I want a nuclear spin in a superconductor to hold its orientation as long as possible. Which width $\Gamma$ of the electron levels is best? At any one temperature, the lowest curve means the longest $T_1$.

There is no single winner. Green is lowest from $T_c$ down to about $T_c/T = 3.6$. Then light blue takes over, and it keeps the lead until magenta cuts beneath it.

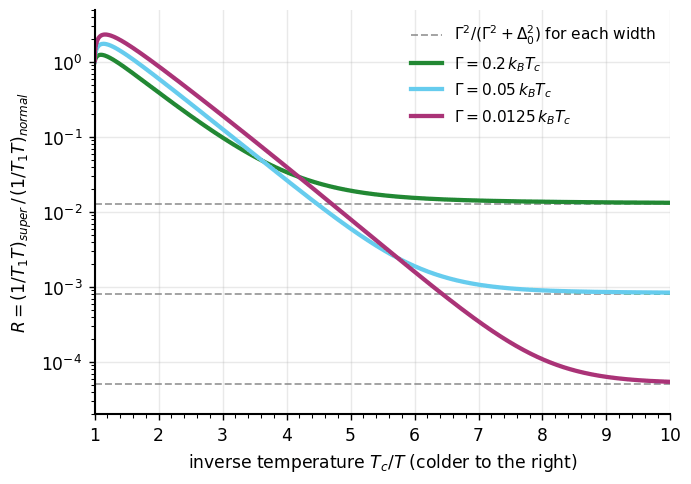

The warm side makes sense: a large $\Gamma$ blunts the pile-up of states at the gap edge, where thermally excited electrons flip the spin. But why does green lose in the cold?

Idea: broadening also leaves a few states inside the gap, with a density proportional to $\Gamma$ while $\Gamma$ is small. A flip needs one state to leave and one to enter, so the leftover rate should go as $\Gamma^2$. From green to light blue $\Gamma$ shrinks 4 times, so the plateau should drop $4^2 = 16$ times. At the right edge I read

$$\frac{1.3\times10^{-2}}{8\times10^{-4}} \approx 16.$$

It works, and the step down to magenta is just as tall on the log axis.

So I choose by temperature: at $T_c/2$ green, at $T_c/5$ light blue, at $T_c/8$ magenta. Caveat: this model gives all three the same BCS gap. If broadening also weakens the pairing, the crossings move.